A longitudinal 30 MHz wave enters silicon along [110]. At the face, $X=0$, its displacement amplitude is $A=1$ nm and its displacement gradient is $e=e_0\cos\omega s$, where $s$ is the time of emission. Each line below follows one value of $e$ through the crystal. The thirteen values leave at equal intervals over half a period, starting with peak tension at $s=0$. Arrival times are reduced by $X/c_0$, with $c_0$ the small-signal speed. They come from lossless third-order elasticity with rough room-temperature constants, to leading order in $e$.

1. Find the distance $X_s$ at which the continuous waveform first acquires a vertical front. The earliest crossings are crowded, so base your value on one that can be read cleanly.
2. Beyond $X_s$, let dissipation act only inside the resulting discontinuity. How much farther must the wave travel before the jump spans $\pm\frac{\sqrt3}{2}e_0$? Where does the peak strain begin to fall?
3. Without using any elastic constant, find the second-harmonic displacement amplitude at the dashed line.

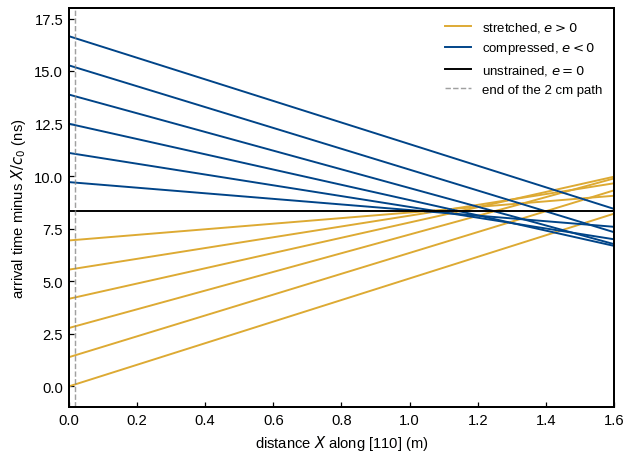

**Solution**

**1. The first vertical front.** Label each yellow line by its phase lead $\varphi$ over the black one. It leaves earlier by $\varphi/\omega$ and carries $e=e_0\sin\varphi$. Its slope is proportional to its strain, so it is $m\sin\varphi$, where $m$ is the slope of the lowest yellow line. It reaches the black line when the accumulated delay has used up the head start:

$$mX\sin\varphi=\frac{\varphi}{\omega}\quad\Rightarrow\quad X(\varphi)=X_s\,\frac{\varphi}{\sin\varphi},\qquad X_s=\frac{1}{m\omega}.$$

The smallest distance belongs to $\varphi\to0$. The front is therefore born at zero strain, where the waveform at the face is steepest in time, and not at the peaks, whose speeds differ most. This is the condition $dt/ds=0$ for the arrival time $t(s)$, seen as two neighbouring lines closing up.

For a clean reading, take the third yellow line from the bottom at the left edge. It left two twelfths of a half-period after peak tension, so $\varphi=\pi/3$. It meets the black line near $X=1.25$ m. Since $(\pi/3)/\sin(\pi/3)=1.209$,

$$X_s\approx\frac{1.25\ \text{m}}{1.209}\approx1.03\ \text{m}.$$

The second line from the bottom, with $\varphi=5\pi/12$, offers an independent check.

**2. The growth of the jump.** Each yellow line has a blue partner of opposite strain, and the two reach the black line at the same point. A weak discontinuity between $+e$ and $-e$ moves at the mean of their two speeds, which is $c_0$ at this order. The front thus keeps to the black line, and each pair of lines ends there.

The pair with $|e|=\frac{\sqrt3}{2}e_0$ is the one already used. The extra distance is

$$1.25-1.03\approx0.22\ \text{m},$$

only about a fifth of $X_s$. The jump grows quickly because $\varphi/\sin\varphi$ is flat near $\varphi=0$: a broad range of strains arrives almost together, which is why the crossings crowd at the left end of the tangle.

The peaks have $\varphi=\pi/2$, so they enter the front at

$$X=\frac{\pi}{2}X_s\approx1.62\ \text{m},$$

just beyond the frame. At the right edge, the lowest yellow line and the blue line that started highest are still narrowly apart. Within this idealisation, the wave carries a discontinuity for more than half a metre while its peak strain remains undiminished. Loss outside the front would lower the peak earlier.

**3. The second harmonic.** The delay of each strain value is

$$mX\cos\omega s=\frac{X}{X_s}\,\frac{\cos\omega s}{\omega}.$$

With $\tau=\omega(t-X/c_0)$, where $t$ is the arrival time, and $X\ll X_s$, the received gradient is

$$e\approx e_0\cos\!\left(\tau-\frac{X}{X_s}\cos\tau\right)\approx e_0\left[\cos\tau+\frac{X}{2X_s}\sin2\tau\right].$$

Displacement amplitude is gradient amplitude divided by wave number, and the harmonic has twice the wave number. This brings another factor of one half:

$$A_2=A\,\frac{X}{4X_s}\approx1\ \text{nm}\times\frac{0.02}{4\times1.03}\approx4.9\ \text{pm}.$$

The harmonic at the dashed line and the distant crossings thus record the same fan of slopes: one through its first slight tilt, the other through its closure.